# Pit-free terraces in NH₄F: a wrong miscut criterion and its repair

## Model

Take Si(111) with miscut $\alpha$ = 0.1° in deoxygenated 40% NH₄F. Straight, equally spaced steps of height $h$ recede at speed $v$, bounding terraces of width $L=h/\tan\alpha$. Each terrace is exposed by one step and consumed by the next. Circular pits, one layer deep, nucleate independently as points at rate $J$ per area and spread at radial speed $u<v$. A pit that joins a step keeps growing and still counts as pitted area. "Pit-free" means a mean pitted fraction $\theta\le\theta_*$.

We assume $h$ = 0.3 nm, $v$ = 10 nm/s, $u$ = 2 nm/s, $J$ = 2 × 10⁸ cm⁻² s⁻¹ and $\theta_*$ = 0.001, so $L$ = 172 nm. All numerical results belong to this model.

## The wrong attempt

At distance $\xi$ behind the exposing step, the surface has age $\xi/v$. The density of nucleation centres is

$$n(\xi)=J\xi/v. \tag{1}$$

Give each pit the area $a_0$ of one surface site, assumed to be 0.1 nm², and average:

$$\theta_{\rm w}=\frac{a_0}{L}\int_0^L n\,d\xi=\frac{Ja_0L}{2v}\quad\text{(wrong)}. \tag{2}$$

This scales as $\alpha^{-1}$ at small miscut and accepts any surface with $\tan\alpha\ge Ja_0h/(2v\theta_*)$.

## The symptom

The speed $u$ is missing: stationary and spreading pits give the same answer. Yet a pit born at mid-terrace reaches radius $uL/[2(v+u)]$ = 14.3 nm before touching the following step. It then covers 6400 sites instead of one.

## The faulty line

Equation (1) counts correctly. Equation (2) is at fault: a pit of age $s$ has area $\pi u^2s^2$, which cannot be replaced by a constant.

## The mended derivation

Count the pits covering a point P at $\xi$. Consider a birthplace at distance $r$ from P, at angle $\varphi$ to the direction of step motion, and a birth time $s$ ago. The pit has reached P if $s\ge r/u$. Its birthplace was already exposed if $s\le(\xi-r\cos\varphi)/v$. The following step had not yet consumed it, because $r\le us<vs$.

With $\beta=u/v$, this time window closes at $r_m=\beta\xi/(1+\beta\cos\varphi)$. The expected number of covering pits is

$$N(\xi)=J\int_0^{2\pi}\!d\varphi\int_0^{r_m}\left[\frac{\xi}{v}-\frac{r(1+\beta\cos\varphi)}{u}\right]r\,dr=\frac{Ju^2\xi^3}{6v^3}\int_0^{2\pi}\frac{d\varphi}{(1+\beta\cos\varphi)^2}.$$

The angular integral equals $2\pi(1-\beta^2)^{-3/2}$. By Poisson statistics P is pitted with probability $1-e^{-N}$, which is $N$ to first order. At low coverage, $N(L)\ll1$, therefore

$$\theta=\frac1L\int_0^L N\,d\xi=\frac{\pi Ju^2L^3}{12\,(v^2-u^2)^{3/2}}. \tag{3}$$

For $u\ll v$ this becomes $\pi Ju^2L^3/(12v^3)$. At fixed $J$, $u$ and $v$, and for miscuts large enough that $N(L)\ll1$, $\theta\propto(\tan\alpha)^{-3}$: within this range, halving $\tan\alpha$ multiplies the pitted fraction by eight, where (2) predicts two. The criterion is

$$\tan\alpha\ge\frac{h}{\sqrt{v^2-u^2}}\left(\frac{\pi Ju^2}{12\,\theta_*}\right)^{1/3}. \tag{4}$$

## Size of the error

Here $N(L)=4\theta$ = 0.045, consistent with low coverage.

| | Wrong | Mended |
|---|---|---|
| Pitted fraction at 0.1° | 1.72 × 10⁻⁶ | 0.0113 |
| Minimum miscut (degrees) | 1.72 × 10⁻⁴ | 0.224 |
| Verdict at 0.1° | passes | fails |

Ignoring growth underestimates the pitted fraction by the factor

$$\frac{\theta}{\theta_{\rm w}}=\frac{\pi u^2vL^2}{6a_0(v^2-u^2)^{3/2}},$$

here 6600, and accepts a model surface whose pitted fraction is 11 times the tolerance.

The mended pitted fraction falls as $(\tan\alpha)^{-3}$ and meets the tolerance only at 0.224°, while the wrong one falls as $(\tan\alpha)^{-1}$ and passes at every miscut shown. Both are plotted against $\alpha$ on logarithmic axes, with $h$, $v$, $u$, $J$ and $a_0$ fixed at their assumed values. The terrace average of the full Poisson probability $1-e^{-N}$ drops visibly below (3) only at the smallest miscuts, where $N(L)\ll1$ no longer holds.

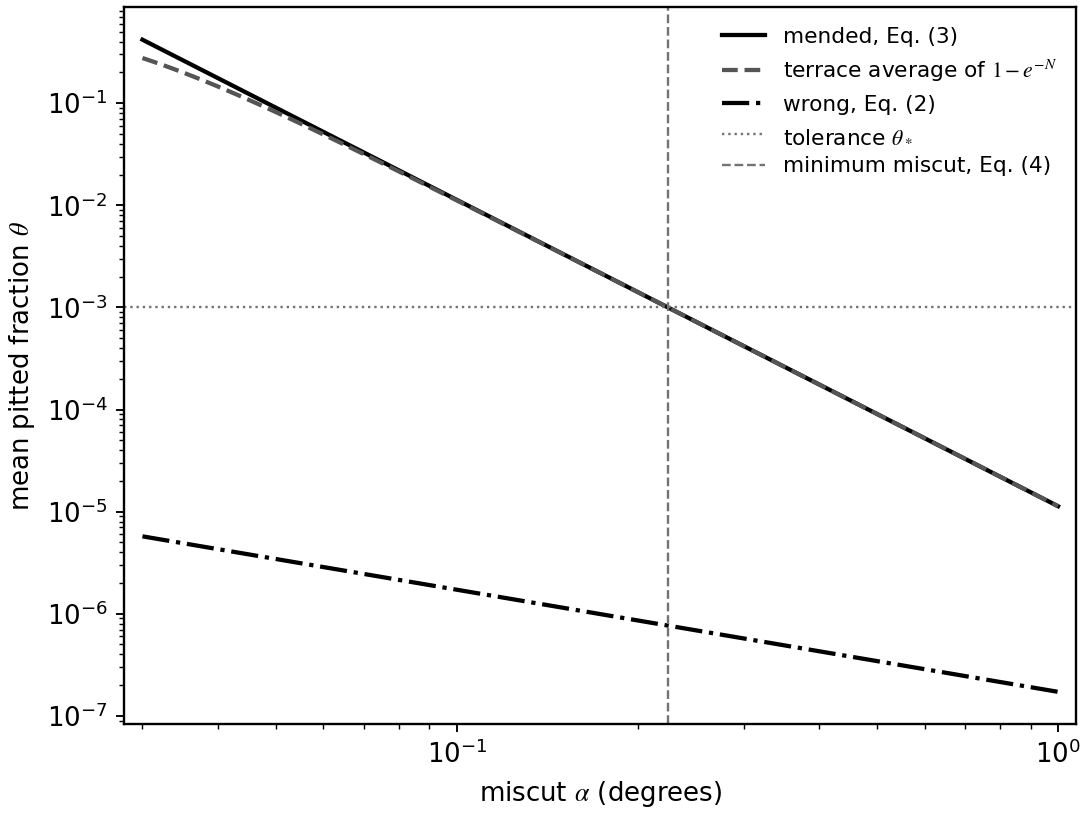

